# Silicide growth at a Mo/Si interface held at 200 °C, with and without a barrier

## Problem

A planar interface between a molybdenum layer and a silicon layer is held at 200 °C. It has no diffusion barrier. A silicide interlayer of thickness $w$ grows there, starting from $w=0$. A second interface differs from the first in one respect: a barrier of thickness $b$ lies between the silicon and the growing silicide.

The model rests on these premises:

- Silicon is the moving species. It crosses the barrier, if there is one, and then the silicide, and it reacts at the silicide/molybdenum front.
- The barrier and the silicide already formed are at rest. New silicide is added at the front.
- The concentration of mobile silicon is fixed at $c_\mathrm{s}$ on the silicon side and at $c_\mathrm{f}$ at the front. The drop is $c=c_\mathrm{s}-c_\mathrm{f}$, the same for both interfaces.
- The concentration is continuous where barrier and silicide meet.
- Diffusion is quasi-steady: at each instant the flux has the same value throughout the barrier and the silicide.
- The diffusivities are constant, the barrier keeps its thickness, and neither the silicon nor the molybdenum layer is used up.

The material parameters below are assumed values of a model system at the stated temperature. The results therefore belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Holding time | $t$ | 1.44 × 10⁶ s (400 hours of 3600 s) | given |
| Thickness limit for the silicide | $w_\mathrm{lim}$ | 1 nm | given |
| Silicide volume per arriving Si atom | $v$ | 0.02 nm³ | assumed |
| Concentration drop of mobile Si | $c$ | 1 nm⁻³ | assumed |
| Diffusivity in the silicide | $D_w$ | 5 × 10⁻⁵ nm²/s | assumed |
| Barrier thickness, second interface | $b$ | 0.5 nm | given |
| Diffusivity in the barrier | $D_b$ | 2 × 10⁻⁵ nm²/s | assumed |

**Find:**

1. the relation between $w$ and $t$ for any barrier thickness $b$;
2. for the interface without a barrier, the silicide thickness and growth rate at time $t$, and the time at which $w$ reaches $w_\mathrm{lim}$;
3. the thickness at time $t$ and the time to $w_\mathrm{lim}$ for the interface with the barrier.

## Solution

### Step 1: the flux through two layers

Let $J$ be the number of silicon atoms that cross unit area in unit time, counted positive towards the molybdenum. Let $c_\mathrm{i}$ be the concentration where barrier and silicide meet. A uniform flux and a constant diffusivity make the concentration profile linear in each layer, so Fick's first law gives

$$
J=D_b\,\frac{c_\mathrm{s}-c_\mathrm{i}}{b},\qquad
J=D_w\,\frac{c_\mathrm{i}-c_\mathrm{f}}{w}.
$$

**Pause and predict.** The concentration $c_\mathrm{i}$ is unknown. How can it be removed without solving for it?

Write each equation as a concentration drop and add the two. The unknown cancels:

$$
\frac{Jb}{D_b}+\frac{Jw}{D_w}=(c_\mathrm{s}-c_\mathrm{i})+(c_\mathrm{i}-c_\mathrm{f})=c .
$$

Hence

$$
J=\frac{c}{\dfrac{b}{D_b}+\dfrac{w}{D_w}} .
$$

The two terms in the denominator act as resistances in series. Each has the unit nm/(nm²/s) = s/nm. Dividing nm⁻³ by s/nm gives nm⁻² s⁻¹, which is the unit of a flux of atoms.

### Step 2: from flux to growth rate

In a time $dt$, $J\,dt$ atoms arrive on unit area of the front. Each one adds a volume $v$ of silicide, so the layer thickens by $dw=vJ\,dt$:

$$
\frac{dw}{dt}=\frac{vc}{\dfrac{b}{D_b}+\dfrac{w}{D_w}} .
$$

**Pause and predict.** Does the growth rate rise, fall or stay constant as the silicide thickens?

It falls, because $w$ stands in the denominator. With a barrier, the rate starts at the finite value $vcD_b/b$. Without one, it grows without bound as $w\to0$, but the thickness itself stays finite, as the integration shows.

### Step 3: integrate from zero thickness

Separate the variables and integrate from $w=0$ at $t=0$:

$$
\int_0^w\left(\frac{b}{D_b}+\frac{w'}{D_w}\right)dw'=vc\int_0^t dt' .
$$

The constant term integrates to a linear term and the term in $w'$ to a quadratic one:

$$
\boxed{\;\frac{w^2}{2D_w}+\frac{b\,w}{D_b}=vct\;}
$$

This is the linear-parabolic law, the answer to part 1. Each term has the unit of time, since $vc$ is a pure number.

To solve for $w$, multiply by $2D_w$ and define two lengths:

$$
w_0=\sqrt{2D_wvct},\qquad \ell=\frac{bD_w}{D_b}.
$$

The law becomes $w^2+2\ell w=w_0^2$. Adding $\ell^2$ to both sides completes the square, and the root with $w\ge0$ is

$$
w=\sqrt{\ell^2+w_0^2}-\ell .
$$

The length $\ell$ is the thickness of silicide that has the same diffusion resistance as the barrier. The length $w_0$ is the thickness reached in the same time when $b=0$.

### Step 4: the interface without a barrier

**Pause and predict.** The barrier is absent. Which term of the boxed law drops out, and by what factor does $w$ grow when the time doubles?

The linear term drops out, $\ell=0$ and $w=w_0$. The growth is parabolic, so doubling the time multiplies the thickness by $\sqrt2$.

Insert the data with their units:

$w_0^2=2D_wvct$ = 2 × (5 × 10⁻⁵ nm²/s) × (0.02 nm³) × (1 nm⁻³) × (1.44 × 10⁶ s) = 2.88 nm².

The square root gives

**$w_0$ = 1.70 nm.**

The growth rate at this moment follows from Step 2 with $b=0$:

$\dfrac{dw}{dt}=\dfrac{vcD_w}{w_0}$ = (0.02 nm³) × (1 nm⁻³) × (5 × 10⁻⁵ nm²/s) / (1.70 nm) = **5.89 × 10⁻⁷ nm/s**.

**Pause and predict.** Is this instantaneous rate equal to the average rate $w_0/t$?

It is half of it. From $w_0^2=2D_wvct$ follows $vcD_w=w_0^2/(2t)$, and division by $w_0$ gives $dw/dt=w_0/(2t)$.

For the time to the limit, set $b=0$ and $w=w_\mathrm{lim}$ in the boxed law:

$t_0=\dfrac{w_\mathrm{lim}^2}{2D_wvc}$ = (1 nm)² / [2 × (5 × 10⁻⁵ nm²/s) × (0.02 nm³) × (1 nm⁻³)] = **5.00 × 10⁵ s**, or 139 hours.

The interface without a barrier therefore passes the limit before the holding time ends.

### Step 5: the same interface with a barrier

First express the barrier as an equivalent thickness of silicide:

$\ell=\dfrac{bD_w}{D_b}$ = (0.5 nm) × (5 × 10⁻⁵ nm²/s) / (2 × 10⁻⁵ nm²/s) = 1.25 nm.

**Pause and predict.** Can the new thickness be found by subtracting $\ell$ from $w_0$?

No. The law adds $2\ell w$ to $w^2$, so the lengths combine under a square root:

$w=\sqrt{\ell^2+w_0^2}-\ell$ = √[(1.25 nm)² + 2.88 nm²] − 1.25 nm = **0.858 nm**.

This is 0.505 times the thickness without a barrier.

The two resistances at time $t$ show which layer limits the flux:

- barrier: $b/D_b$ = 25000 s/nm;
- silicide: $w/D_w$ = 1.72 × 10⁴ s/nm.

The barrier has the larger resistance, so it carries the larger part of the concentration drop. Its share is $\ell/(\ell+w)$ = 0.593.

**Pause and predict.** At the limit thickness, by what factor does the barrier lengthen the time?

Divide the boxed law by its value for $b=0$, at equal $w$:

$$
\frac{t_b}{t_0}=\frac{\dfrac{w_\mathrm{lim}^2}{2D_w}+\dfrac{b\,w_\mathrm{lim}}{D_b}}{\dfrac{w_\mathrm{lim}^2}{2D_w}}
=1+\frac{2\ell}{w_\mathrm{lim}} .
$$

With the data, the factor is 1 + 2 × (1.25 nm) / (1 nm) = 3.50. The time to the limit is

**$t_b$ = 3.50 × 5.00 × 10⁵ s = 1.75 × 10⁶ s**, or 486 hours.

This exceeds the holding time, so the interface with the barrier stays below the limit to the end.

Without a barrier, the silicide crosses the limit before the holding time ends; with the barrier, it crosses only afterwards. The curves show the thickness $w$ against time $t$ for the bare interface and for a barrier of 0.5 nm, with $D_w$, $D_b$, $v$ and $c$ fixed at the values in the table.

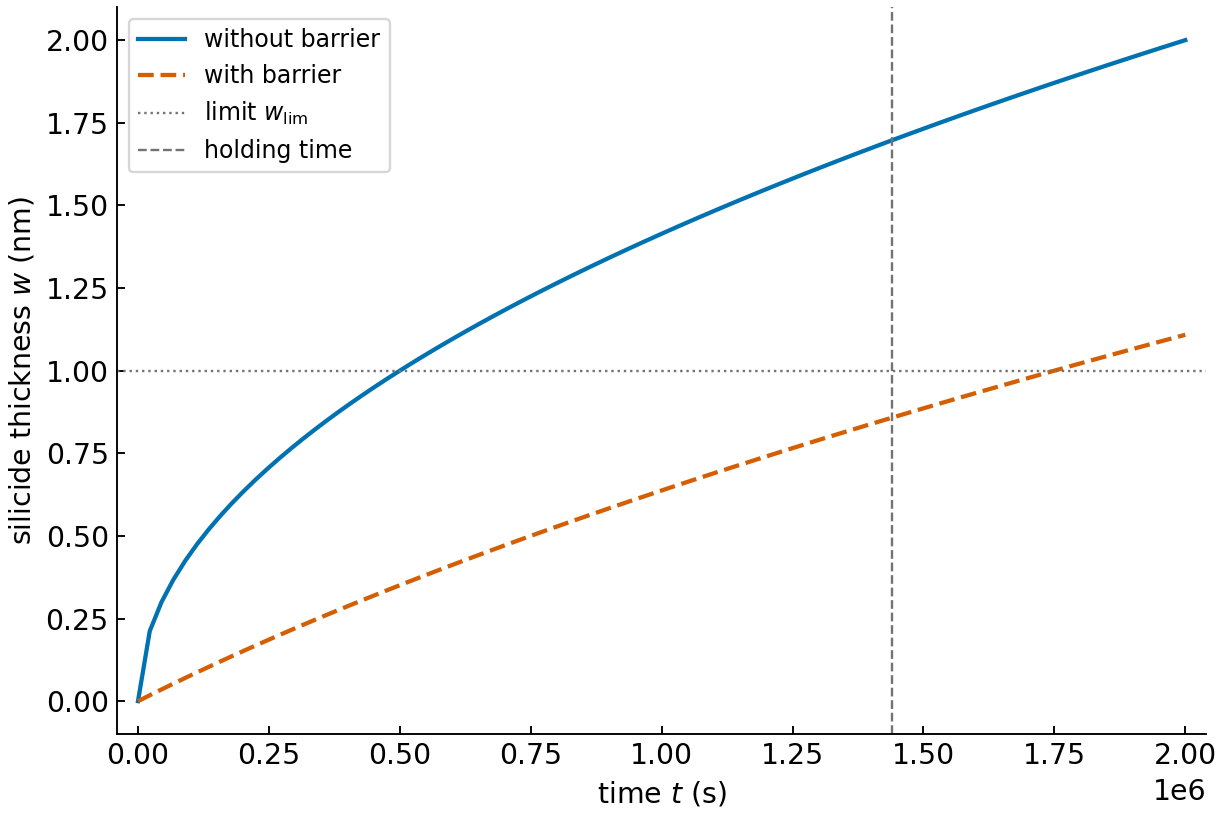

### Step 6: test the two limits of the law

**Pause and predict.** What does the law become when the silicide is much thinner than $\ell$?

For $w\ll\ell$ the quadratic term is small compared with the linear one, and

$$
w\simeq\frac{vcD_b}{b}\,t .
$$

The growth is linear in time, at the initial rate found in Step 2. For $w\gg\ell$ the quadratic term dominates and $w\simeq w_0$, the parabolic law of Step 4.

Between these limits, doubling the time multiplies $w$ by a factor between $\sqrt2$ and 2. To see this, let $G(w)=w^2+2\ell w$, which is proportional to time and increases with $w$. For $\ell>0$,

$$
G(\sqrt2\,w)=2w^2+2\sqrt2\,\ell w\;<\;2G(w)=2w^2+4\ell w\;<\;G(2w)=4w^2+4\ell w .
$$

For the barrier of this problem, going from $t$ to $2t$ gives a factor of 1.70.

### Step 7: check the quasi-steady premise

A uniform flux means that no mobile silicon accumulates on the way. The linear profiles let us compare the accumulation they imply with the number of atoms that reached the front.

**Pause and predict.** Without a barrier, how much mobile silicon in excess of $c_\mathrm{f}$ does the silicide hold per unit area?

The excess falls linearly from $c$ to zero across $w$, so its integral is $cw/2$. Meanwhile $w/v$ atoms per unit area have reached the front. The ratio is

$$
\frac{cw/2}{w/v}=\frac{vc}{2},
$$

which is (0.02 nm³) × (1 nm⁻³) / 2 = 0.0100. It does not depend on time. The quasi-steady premise thus corresponds to $vc\ll1$ for the interface without a barrier.

## Results

| | Without barrier | With barrier |
|---|---|---|
| Thickness after 400 hours | 1.70 nm | 0.858 nm |
| Time to reach 1 nm | 139 hours | 486 hours |